Airy form of the Franck-Condon overlap at an extremum of the difference potential

1. Premises and notation

I consider two atoms of reduced mass μ moving on two Born-Oppenheimer potentials, V₁(r) for the lower electronic state and V₂(r) for the upper. Primes denote derivatives. I give both states the same rotational quantum number and include the centrifugal term in each potential, so that it cancels in the difference potential ΔV = V₂ − V₁.

A photon of energy hν connects a lower nuclear state ψ₁ of energy E₁ with an upper state ψ₂ of energy E₂ = E₁ + hν. I take the transition dipole independent of r, so the nuclear motion enters the golden-rule rate through the square of the overlap

S = ∫ ψ₁ψ₂ dr.   (1)

Both functions are real and normalised to a delta function of energy, which makes S an inverse energy. For a bound level I divide the unit-normalised function by the square root of the level spacing. I hold E₁ fixed and scan E₂. Peak positions refer to the envelope A of the overlap, defined in (6), without the frequency factors of a cross section.

Let ΔV have an extremum ΔV₀ at r₀, with nonzero curvature κ = d²ΔV/dr². With x = r − r₀ I write

ΔV = ΔV₀ + κx²/2.   (2)

With σ = +1 for a minimum and σ = −1 for a maximum, I define the detuning

D = σ(hν − ΔV₀).   (3)

A Condon point is a radius at which the two local kinetic energies are equal, that is, ΔV = hν. For D > 0, the allowed side, there are two, at x = ±(2D/|κ|)^(1/2). They coalesce at the classical edge D = 0, and for D < 0 there is none.

I require r₀ to be classically accessible in the lower state, with radial speed u and kinetic energy K = E₁ − V₁(r₀) = μu²/2. From these quantities I form

ε = (ħ²u²|κ|/2)^(1/3),  ℓ = (2ħu/|κ|)^(1/3),  ξ = D/ε,  η = ε/K.   (4)

The energy ε and the length ℓ obey ε = ħu/ℓ = |κ|ℓ²/2. My convention for the Airy function is

Ai(z) = (1/2π) ∫ exp[i(s³/3 + zs)] ds,   (5)

with s running over the real line. It solves Ai″ = z Ai and decays as z → +∞. The result to be derived, for η → 0 at fixed ξ, is

S = 2 cos(Φ₀) A,  A = Ai(−ξ)/ε.   (6)

Here Φ₀ is the phase difference of the two nuclear waves at r₀, and I call A the overlap envelope.

2. First route: semiclassical waves in position space

Away from turning points the energy-normalised WKB functions are

ψⱼ = (2/(πħuⱼ))^(1/2) cos θⱼ,  θⱼ′ = μuⱼ/ħ,  j = 1, 2,   (7)

where the local speeds follow from μuⱼ²/2 = Eⱼ − Vⱼ(r). Their product is

ψ₁ψ₂ = [cos(θ₂ − θ₁) + cos(θ₂ + θ₁)] / [πħ(u₁u₂)^(1/2)].   (8)

The sum phase has the derivative μ(u₁ + u₂)/ħ, which is positive, so it has no stationary point. Near r₀ it advances by 2μuℓ/ħ = 4/η radians over the length ℓ. For η → 0 this term averages out, and I drop it.

For the difference phase Φ = θ₂ − θ₁ I subtract the two energy equations, which gives μ(u₂² − u₁²)/2 = hν − ΔV. Dividing by the mean speed, I get

Φ′ = μ(u₂ − u₁)/ħ = 2(hν − ΔV)/[ħ(u₁ + u₂)].   (9)

The stationary points of Φ are therefore the Condon points. When they coalesce, Φ′ and Φ″ vanish together, so I have to keep Φ through the third order in x.

Put x = ℓs. By (2), (3) and (4), hν − ΔV = σε(ξ − s²), and hence

(u₂² − u₁²)/u² = ση(ξ − s²).

For s and ξ of order one and small η the two speeds are thus equal to leading order. If, in addition, V₁ changes by much less than K over the length ℓ, both may be replaced by u in (9) and in the denominator of (8). Then (9) integrates to

Φ = Φ₀ + σ(Dx − |κ|x³/6)/(ħu) = Φ₀ + σ(ξs − s³/3).   (10)

The second form shows where the scales come from. Requiring the cubic term to be s³/3 fixes ℓ³ = 2ħu/|κ|. The linear term is then Dℓs/(ħu), so the detuning is measured in units of ħu/ℓ = ε.

I now extend the integral over s to the whole line. One integration by parts bounds the tail of the cubic-phase integral beyond s = L by 2/(L² − ξ), for L > 0 and L² > ξ. The integral is therefore built up within a few ℓ of r₀ when ξ is of order one. I assume that the actual potentials add no contribution from farther away. This leaves

S = (ℓ/(πħu)) ∫ cos[Φ₀ + σ(ξs − s³/3)] ds.

I expand the cosine of the sum. The part proportional to sin Φ₀ is odd in s and integrates to zero. The part proportional to cos Φ₀ is even and independent of σ, and by (5)

∫ cos(s³/3 − ξs) ds = 2π Ai(−ξ).

With ℓ/(ħu) = 1/ε I obtain S = (2/ε) cos Φ₀ Ai(−ξ). This is (6), for a minimum and for a maximum alike.

3. Second route: the Schrödinger equation in momentum space

Here I use no WKB function and no stationary-phase argument. Instead I take V₁ constant, choose it as the zero of energy, and let x run over the whole line with (2) holding throughout. Then E₁ = K, and the lower state is a free standing wave of momentum P = μu,

ψ₁ = (2/(πħu))^(1/2) cos(Px/ħ + θ),   (11)

with an arbitrary constant phase θ.

I treat the minimum first. The upper potential is a harmonic oscillator of frequency ω = (κ/μ)^(1/2), with levels W = (n + 1/2)ħω above ΔV₀ and unit-normalised eigenfunctions χₙ. My normalisation gives ψ₂ = χₙ/(ħω)^(1/2), and the detuning is D = W − K. Definition (4) becomes ε³ = K(ħω)², so that

ħω/ε = η^(1/2).

This is the spacing of the levels in ξ, and it goes to zero with η.

I define the momentum-space function fₙ by

∫ χₙ exp(−ipx/ħ) dx = (2πħ)^(1/2) (−i)ⁿ fₙ(p).   (12)

Since χₙ has parity (−1)ⁿ, fₙ is real. It has unit norm, and I choose the sign of χₙ so that fₙ is positive at large p. The cosine in (11) is the sum of two plane waves, which pick out (12) and its complex conjugate at p = P:

S = 2 cos(θ + nπ/2) fₙ(P)/(uħω)^(1/2).   (13)

The envelope is thus the upper state's momentum wave function, read at the momentum of the lower state. At x = 0 the phase of χₙ is −nπ/2 and that of ψ₁ is θ, so the cosine in (13) is cos Φ₀.

In momentum space x acts as iħ d/dp, and the upper state obeys

−(ħ²κ/2) d²f/dp² + (p²/2μ) f = W f.   (14)

The kinetic energy now plays the part of a potential, with a turning point at the positive momentum where it equals W. This turning point passes through P when D = 0. The coalescence of two Condon points in position has become a single turning point in momentum.

To magnify the neighbourhood of P, I set p = P + εy/u. Then

p²/2μ − W = ε(y − ξ + ηy²/4),

while the derivative term acquires the coefficient ħ²κu²/(2ε²). This coefficient equals ε when ε³ = ħ²u²κ/2, so (14) yields the scale (4) on its own. With nothing dropped, (14) reads

d²f/dy² = (y − ξ + ηy²/4) f.   (15)

For η → 0 this is Airy's equation in the variable y − ξ. Its second solution grows toward large momentum, where a normalisable f must decay, so

f = C Ai(y − ξ),  C > 0.   (16)

The point p = P is y = 0, which already gives A ∝ Ai(−ξ).

I fix C from the completeness of the oscillator states. Take a real, smooth wave packet g(y) confined to y of order one. Its momentum width is ε/u and its spatial width is of order ħu/ε = ℓ. Its spreads of kinetic and potential energy are both of order ε, so it is composed of levels with ξ of order one. I take C to be the same for these levels. Since dp = (ε/u) dy, and the sum over n becomes (ε/ħω) ∫ dξ, Parseval's relation reads

(ε/u) ∫ g² dy = (ε/ħω) C² (ε/u)² ∫ [∫ Ai(y − ξ) g(y) dy]² dξ.   (17)

By (5) the Fourier transform of Ai has modulus one. Convolution with Ai therefore preserves the norm, and the integral over ξ on the right equals ∫ g² dy. It follows that C² = uħω/ε². Inserting fₙ(P) = C Ai(−ξ) in (13), I find S = (2/ε) cos Φ₀ Ai(−ξ), which is (6) with the same prefactor.

For a maximum the upper states form a continuum, with W = E₂ − ΔV₀ and D = K − W. Equation (14) still holds, and the substitution p = P − εy/u turns it into (15) with −η in place of η. The forbidden region y > ξ now extends toward p = 0 and ends at the reversed momentum. I neglect tunnelling through this region, which is reflection above the top of the barrier. The solution at positive momenta is then again the decaying one, Ai(y − ξ). Completeness, written as an integral over W, gives it the factor u^(1/2)/ε. A real ψ₂ contains this solution with a constant phase factor, together with its complex conjugate at −p. The two plane waves of (11) pick out one each, and their sum is again (6).

4. Shape of the envelope

Put F(ξ) = Ai(−ξ), so that F″ = −ξF. For ξ > 0 the quantity F² + F′²/ξ has the derivative −F′²/ξ², so successive maxima of F² decrease as ξ grows. For ξ < 0, F is positive and falls monotonically away from the edge. The main peak is therefore at the first zero of F′, which is ξ = 1.019. In photon energy it lies at

hν = ΔV₀ + 1.02 σε.   (18)

This is inside the classical edge: above ΔV₀ for a minimum and below it for a maximum.

At the edge itself A² has 0.439 of its peak value. The main peak of A² has a full width at half maximum of 1.63 ε. The first node is at ξ = 2.34, and the second maximum, at ξ = 3.25, reaches 0.612 of the height of the first. By (4) all these distances in energy scale as (K|κ|/μ)^(1/3).

Far outside the edge, for ξ → −∞, the asymptotic form of the Airy function gives

A ≈ exp(−(2/3)|ξ|^(3/2)) / (2π^(1/2) ε |ξ|^(1/4)).   (19)

The decay is exponential in |ξ|^(3/2), and the exponent of A² is −(4/3)|ξ|^(3/2). Far inside, for ξ → +∞,

A ≈ sin((2/3)ξ^(3/2) + π/4) / (π^(1/2) ε ξ^(1/4)).   (20)

By (10) the phases at the two Condon points s = ±ξ^(1/2) differ by (4/3)ξ^(3/2). The oscillation in (20) is thus the interference of their two contributions.

I can check the prefactor against the classical Franck-Condon principle. Averaging S² over a uniformly distributed Φ₀ gives twice A². Averaging also over the oscillation in (20) gives

⟨S²⟩ = 1/(π ε^(3/2) D^(1/2)) = (1/(πħu)) (2/(|κ|D))^(1/2).

Classically, the mean density ψ₁² = 1/(πħu) at each radius is assigned to the photon energy ΔV(r). Each of the two Condon points then contributes this density divided by |ΔV′| = (2|κ|D)^(1/2), and their sum is the same expression. The classical form diverges as D^(−1/2) at the edge, whereas (6) stays finite.

5. The first term in η

To find the effect of the term dropped from (15), I take a minimum, put w = y − ξ and try

f/C = Ai(w) + η[a(w) Ai(w) + b(w) Ai′(w)].

Collecting the coefficients of Ai and Ai′ at first order in η gives

a″ + b + 2wb′ = (w + ξ)²/4,  2a′ + b″ = 0.

These are solved by b = w²/20 + ξw/6 + ξ²/4 and a = −w/20 + constant. At y = 0, where w = −ξ, I get b = 2ξ²/15. The term in a rescales the height and moves no node. The term in b shifts the argument:

Ai(−ξ) → Ai(−ξ + 2ηξ²/15).   (21)

The first route gives the same shift. For constant V₁, (9) becomes

dΦ/ds = (2/η){[1 + η(ξ − s²)]^(1/2) − 1} ≈ (ξ − s²) − η(ξ − s²)²/4.

Its integral from s = 0 to the Condon point s = ξ^(1/2) is (2/3)ξ^(3/2) − (2/15)ηξ^(5/2). To first order in η this equals (2/3)(ξ − 2ηξ²/15)^(3/2), the phase that (21) produces in (20). For constant V₁ the uncorrected form (6) therefore places the fringes correctly as long as (2/15)ηξ^(5/2) is much less than one radian.

6. A model Lyman-α satellite of H + H

I take two colliding hydrogen atoms in a process plasma, each of mass 1.008 amu, so that μ is half of this. For the model I assume a constant lower potential and a parabolic difference potential with a minimum ΔV₀ = 7.5 eV and curvature κ = 1 eV/Å². I also assume a single radial kinetic energy K = 1 eV. The satellite's numbers below belong to this model.

The Bohr formula with the reduced electron mass puts Lyman-α at 10.2 eV, or 121.6 nm. The assumed minimum lies below this energy, so the satellite is on the long-wavelength side of the line, with its allowed side facing the line. The classical edge is at 165.3 nm.

The speed is u = 1.96 × 10⁴ m/s and the upper level spacing is ħω = 0.0911 eV. From (4) I get ε = 0.202 eV, ℓ = 0.636 Å and η = 0.202. By (18) the main peak lies 0.206 eV above the edge, at 160.9 nm.

In this model I can also evaluate the envelope at finite η. The normalised solutions of (14) are Hermite functions of p/(μħω)^(1/2). Inserting them in (13) gives, for the scaled envelope Bₙ = εA,

Bₙ = (4η)^(−1/8) (2ⁿ n! π^(1/2))^(−1/2) Hₙ(Y) exp(−Y²/2),   (22)

where Y = P/(μħω)^(1/2) and Hₙ is the Hermite polynomial with leading coefficient 2ⁿ. Level n has ξ = [(n + 1/2)ħω − K]/ε. I compare (22) with the Airy form and with the shifted form (21):

n      ξ      Bₙ      Ai(−ξ)      shifted form
6      -2.02      0.028      0.034      0.029
8      -1.12      0.114      0.118      0.113
10      -0.22      0.300      0.300      0.299
12      0.68      0.505      0.509      0.507
13      1.13      0.530      0.532      0.534
14      1.58      0.452      0.436      0.459
16      2.48      -0.004      -0.101      0.015

Bₙ passes its maximum at n = 13, the level nearest to the position (18). There the Airy form differs from it by 0.38 percent, which tests the constant C as well as the shape. At n = 16, near the first node, the shift (21) removes more than half of the difference between Bₙ and Ai(−ξ).

The Airy form and the shifted form stay close together from the forbidden side through the main peak, and they separate toward the first node, which (21) moves to larger ξ. I plot both against ξ for η = 0.202, with the tabulated Bₙ as points. The points trace the smooth rise through the classical edge and, beyond the peak, lie nearer the shifted curve.

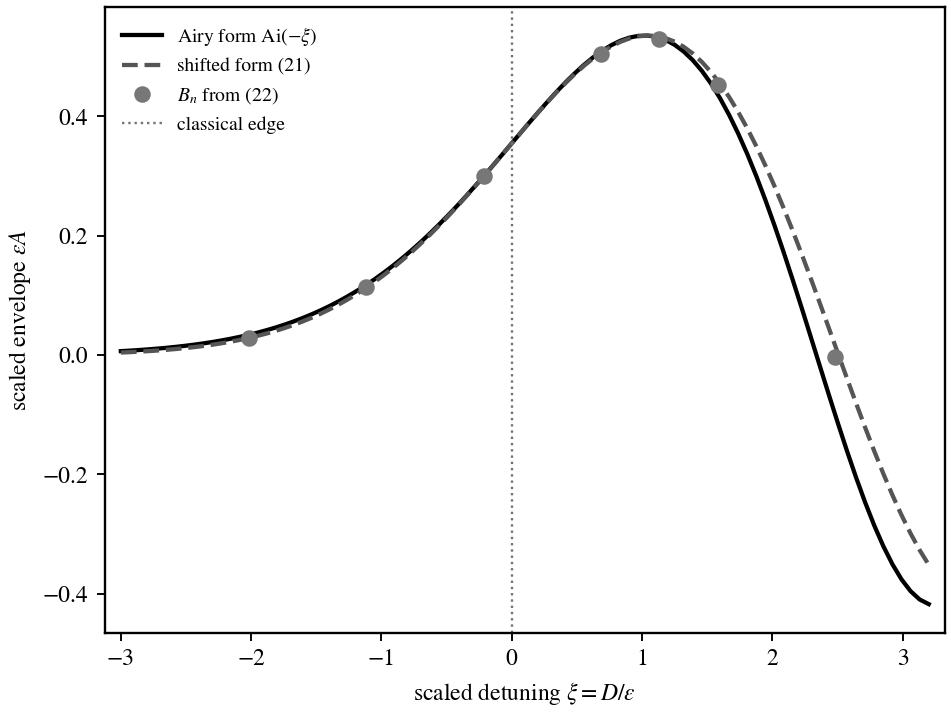

7. What each route assumes

Both routes assume two uncoupled Born-Oppenheimer states, a weak radiation field, a constant transition dipole and the same centrifugal term in both states. Both take one lower energy E₁, so (6) describes a single radial speed u. Both need κ ≠ 0 and η ≪ 1, which excludes a turning point of the lower motion at r₀. In both, the limit is taken at fixed ξ.

The first route makes local assumptions about the potentials. It takes ξ of order one, so that the contributing region has a size of order ℓ. Over this region it assumes that V₁ is smooth on the scale ℓ and changes by much less than K, and that the WKB functions (7) hold. The parabola (2) must hold over the same region, which requires |d³ΔV/dr³|ℓ ≪ |κ|. The route further assumes that no other Condon point and no distant turning-point region contributes to (1). It treats both signs of κ together, and it leaves Φ₀ to be found from the potentials between the turning points and r₀.

The second route makes global assumptions about the potentials: V₁ is constant and ΔV is parabolic wherever the overlap has weight. In return it needs no semiclassical wave function, and (13), (15) and (22) hold at any η within that model. Its approximations are the omission of ηy²/4 in (15) and, for the normalisation, a common C and a sum over levels replaced by an integral. The last step rests on the spacing η^(1/2) being small. For a maximum it also neglects reflection above the barrier. It does not cover a sloping lower potential, for which (6) rests on the first route.